Student: A fixed-charge model of ice gives each molecule a dipole μ larger than the dipole μ₀ of the isolated molecule. I am told that such a model overcounts the binding, and that I should add E_pol = (μ − μ₀)²/(2α) to the energy of each molecule, where α is the polarisability. But if the enlarged dipole is the right one, the Coulomb energy is right too. Why add anything?

Lecturer: Binding is measured from separated molecules, each with dipole μ₀, and enlarging a dipole takes work. To derive that work, take equivalent molecules at fixed positions and orientations, with no thermal motion. Each is a point dipole along its own axis, and all have the same size m. The field of the other molecules at any one of them points along its axis and has the size gm, where g > 0 is set by the geometry. The response is linear: a field F induces a dipole αF. We use SI units, with α = 4πε₀α′, where α′ is the polarisability volume. Repulsion and dispersion are taken to be independent of m, so we leave them out. "Binding" then means −U, where U is the dipolar energy per molecule.

Student: So each dipole has the energy −gm² in the field of the others.

Lecturer: Summing that over the molecules counts every pair twice, so the pair energy per molecule is −½gm². Now for the work. Holding an induced dipole q requires the field q/α, and increasing it by dq costs (q/α)dq. The integral from 0 to m − μ₀ is (m − μ₀)²/(2α). Together,

U(m) = −½gm² + (m − μ₀)²/(2α).   (1)

The dipole settles at the value μ where dU/dm = 0. That condition reads μ − μ₀ = αgμ, so

μ = μ₀/(1 − x), with x = αg.   (2)

The second derivative is (1 − x)/α, and we require x < 1 so that this is a minimum. A fixed-charge model gives its molecules the dipole μ at every separation, so it reports the pair energy U_pair = −½gμ² and omits the second term of (1). Hence

U = U_pair + E_pol, with E_pol = (μ − μ₀)²/(2α).   (3)

Student: An induced dipole has the energy −½αF², and that half already pays for the work. You have a half in U_pair. Aren't you paying twice?

Lecturer: The half in U_pair counts pairs, and it is there for rigid dipoles too. Your half arises when the work +½αF² is added to the interaction −αF² of the induced dipole with the field. That work is E_pol: with F = gμ and μ − μ₀ = αF = xμ,

E_pol = ½αF² = x·½gμ², and U = −½gμ²(1 − x) = −½gμμ₀.   (4)

So the fraction of the reported binding that has to be given back is x, which by (2) equals 1 − μ₀/μ.

Student: How much is that for ice?

Lecturer: For a model of ice, assume μ₀ = 1.85 D, α′ = 1.5 Å³, and a geometry that makes μ = 3.0 D. Every number that follows belongs to this model, with energies quoted per mole of molecules. We get x = 0.383. The pair energy reports a binding of 69.3 kJ/mol, the correction is 26.5 kJ/mol, and the binding that remains is 42.7 kJ/mol.

Now change one parameter y and predict the response of E_pol. Define the sensitivity S = ∂ ln E_pol/∂ ln y, so that a relative change δ in y produces, to first order, a relative change Sδ in E_pol. Equation (2) ties together μ₀, α, g and μ, so each time we must say which two are held fixed. First keep the molecule, meaning μ₀ and α, and alter the surroundings until μ is 5% larger.

Student: The correction is quadratic in the dipole, so it rises by about 10%.

Lecturer: The sign is right, but the correction is quadratic in the induced part of the dipole. That part is the fraction x of the whole, and it takes up the entire increase. Its relative change is therefore δ/x, and squaring doubles that:

S = 2μ/(μ − μ₀) = 2/x = 5.22.

The prediction is a rise of 26.1%. Putting μ = 3.15 D into (3) gives 33.9 kJ/mol, a rise of 27.8%. The excess over the prediction is the term (δ/x)² in the square (1 + δ/x)².

Student: Next make the molecule 5% more polarisable. Here α stands in the denominator, so a softer molecule is cheaper to polarise, and the correction must fall.

Lecturer: It falls if you hold μ and μ₀ fixed. Then S = −1, and (3) gives 25.3 kJ/mol, a fall of 4.76%. But fixing μ and μ₀ fixes x = αg, so you have weakened g while raising α. You have changed the crystal along with the molecule. Keep g and μ₀ instead, and reason from E_pol = ½αF².

Student: In an unchanged field that grows in proportion to α. And the larger dipoles make a larger field, so it grows faster still. The sign is reversed?

Lecturer: Yes. From (2), ∂ ln μ/∂ ln α = x/(1 − x) at fixed g and μ₀. The field F = gμ has the same logarithmic derivative, and it enters squared, so

S = 1 + 2x/(1 − x) = (1 + x)/(1 − x) = 2.24.

We predict a rise of 11.2%. In the full calculation x becomes 0.403, the dipole becomes 3.10 D, and E_pol becomes 29.7 kJ/mol, a rise of 11.8%.

Student: Then the softer molecule pays a larger penalty, and its crystal should be less strongly bound.

Lecturer: The pair energy changes too. Since U(m) is stationary at m = μ, the shift of the dipole contributes nothing to the first-order change of U. We can differentiate (1) with m held at μ, which gives

dU/dα = −(μ − μ₀)²/(2α²) = −E_pol/α.

The binding therefore grows, to first order by E_pol times the relative change in α, or 1.33 kJ/mol. Evaluating (4) before and after the change gives a gain of 1.37 kJ/mol. The penalty and the binding rise together.

Student: Try the permanent dipole, then. If μ₀ rises by 5%, it comes closer to μ, and less has to be induced. But I suppose that again depends on what is held.

Lecturer: It does. At fixed μ and α your argument stands: the induced part loses what μ₀ gains, and

S = −2μ₀/(μ − μ₀) = −2(1 − x)/x = −3.22.

That predicts a fall of 16.1%, and (3) gives 22.4 kJ/mol, a fall of 15.4%. This is the case in which you keep a fixed-charge model and revise the isolated-molecule dipole used to correct it.

At fixed g and α, however, x is unchanged, and (2) makes μ proportional to μ₀. The induced part grows in the same proportion, so S = 2. The prediction is a rise of 10%, and the calculation gives 29.3 kJ/mol, a rise of 10.2%. The pair energy scales by the same factor, so the overcounted fraction stays at x.

Student: Now leave the molecule alone and squeeze the crystal. The neighbours come closer and the field grows, so the correction rises.

Lecturer: For the size, let all distances shrink by a common factor, with the orientations and the shape of the sample retained. A dipole field falls as the inverse cube of distance, so g is inversely proportional to the volume v per molecule. The field F = gμ responds directly through g and indirectly through μ:

∂ ln F/∂ ln g = 1 + x/(1 − x) = 1/(1 − x).

Since E_pol = ½αF², the sensitivity to volume is

S = −2/(1 − x) = −3.24.

Reducing v by 5% should raise the correction by 16.2%. The full calculation gives x = 0.404, μ = 3.10 D and E_pol = 31.4 kJ/mol, a rise of 18.4%.

Student: That is an extra 4.89 kJ/mol. If I keep the original charges and the original constant correction during the compression, my energy must be wrong by that much.

Lecturer: You would miss the extra work, but you would also miss the extra attraction between the enlarged dipoles, and stationarity makes the two cancel to first order. Call the original state 1 and the new state 2, with the same μ₀ and α. Your frozen model assigns to state 2 the energy −½g₂μ₁² + (μ₁ − μ₀)²/(2α). That is the function (1) for geometry 2, evaluated at m = μ₁ instead of at its minimum μ₂. The function is a parabola with second derivative (1 − x₂)/α, so your energy lies above the minimum by

Δ = (1 − x₂)(μ₁ − μ₂)²/(2α).   (5)

This is positive whenever the dipoles differ, so the frozen, corrected model underbinds on either side of the state for which it was made. The error is of second order in the change of volume. For our compression, (4) gives a gain in binding of 3.77 kJ/mol, and your frozen model gives 3.64 kJ/mol. The difference is Δ = 0.12 kJ/mol.

Student: Still, E_pol depends on volume. Shouldn't its derivative be added to the pressure of the fixed-charge model?

Lecturer: That would count one of the two cancelling terms and drop the other. Differentiating (1) at the minimum gives dU/dg = −½μ², and dg/dv = −g/v. The dipolar contribution to the pressure is therefore

P = −dU/dv = −gμ²/(2v) = U_pair/v.

Differentiating U_pair with the dipole frozen gives the same expression. In the state for which its dipole was chosen, the fixed-charge model has the same pressure as the polarisable one, although its energy is too low by E_pol.

Student: Then the correction is just a constant, and constants cancel from energy differences. Why should I care about it when I compare two arrangements of the molecules?

Lecturer: Make a large change and see what cancels. Take a looser arrangement of the same molecules as state 2, obeying the same premises, with an assumed dipole μ₂ = 2.35 D. Predict its correction first.

Student: The dipole is lower by 21.7%. Multiplying by S = 2/x gives a fall of 113%, which would make a square negative. So I need the full ratio. The induced part shrinks to 0.435 of its former size, and the correction to the square of that, 0.189. It should be 5.02 kJ/mol.

Lecturer: That is what (3) gives. With x₂ = 0.213, equation (4) gives a binding of 18.6 kJ/mol, so the looser arrangement lies 24.1 kJ/mol above our model ice. Now try to obtain that gap with fixed charges.

If you give each arrangement its own dipole and omit the corrections, you overbind both, and the ice by more. The gap must come out too large by the difference of the two corrections, 21.5 kJ/mol. The pair energies indeed give ½g₁μ₁² − ½g₂μ₂² = 45.7 kJ/mol.

If you give both arrangements the ice dipole, the correction is one constant and cancels, as you said. But the looser state is then underbound according to (5), so the gap is again too large, this time by Δ = 6.68 kJ/mol. The pair energies give ½(g₁ − g₂)μ₁² = 30.8 kJ/mol.

Student: And if I keep loosening the arrangement until the molecules are separate?

Lecturer: Then g₂ and x₂ tend to zero, μ₂ tends to μ₀, and the gap becomes the whole binding of the ice. Equation (5) becomes Δ = (μ₁ − μ₀)²/(2α). The error made by carrying the ice dipole unchanged to infinite separation is E_pol itself, 26.5 kJ/mol in our model.

The binding −U is plotted here against x = αg, with μ₀ = 1.85 D and α′ = 1.5 Å³ held fixed: giving each arrangement its own dipole with no correction overbinds it, increasingly so as x grows. Keeping the ice dipole and its constant correction gives a straight line, which touches the full result (4) at x = 0.383 and lies below it by Δ on either side. At x = 0, where the molecules are separate and the binding should vanish, that line ends at −26.5 kJ/mol.

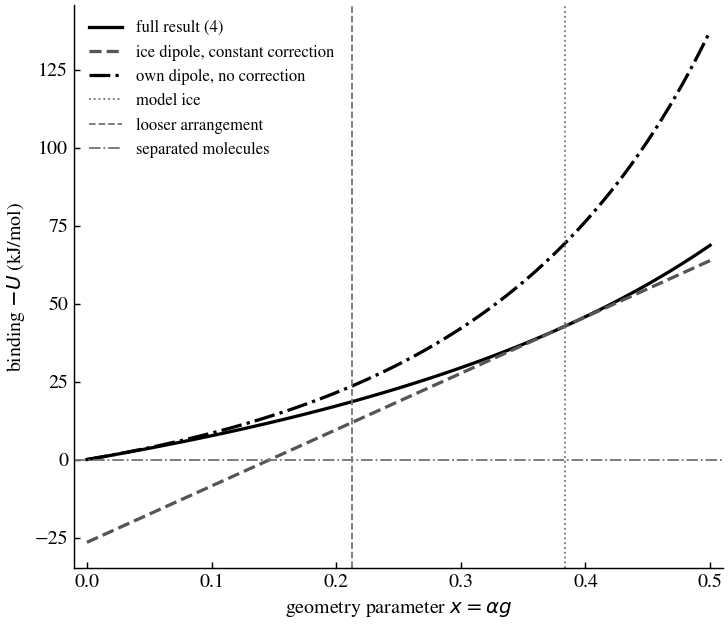

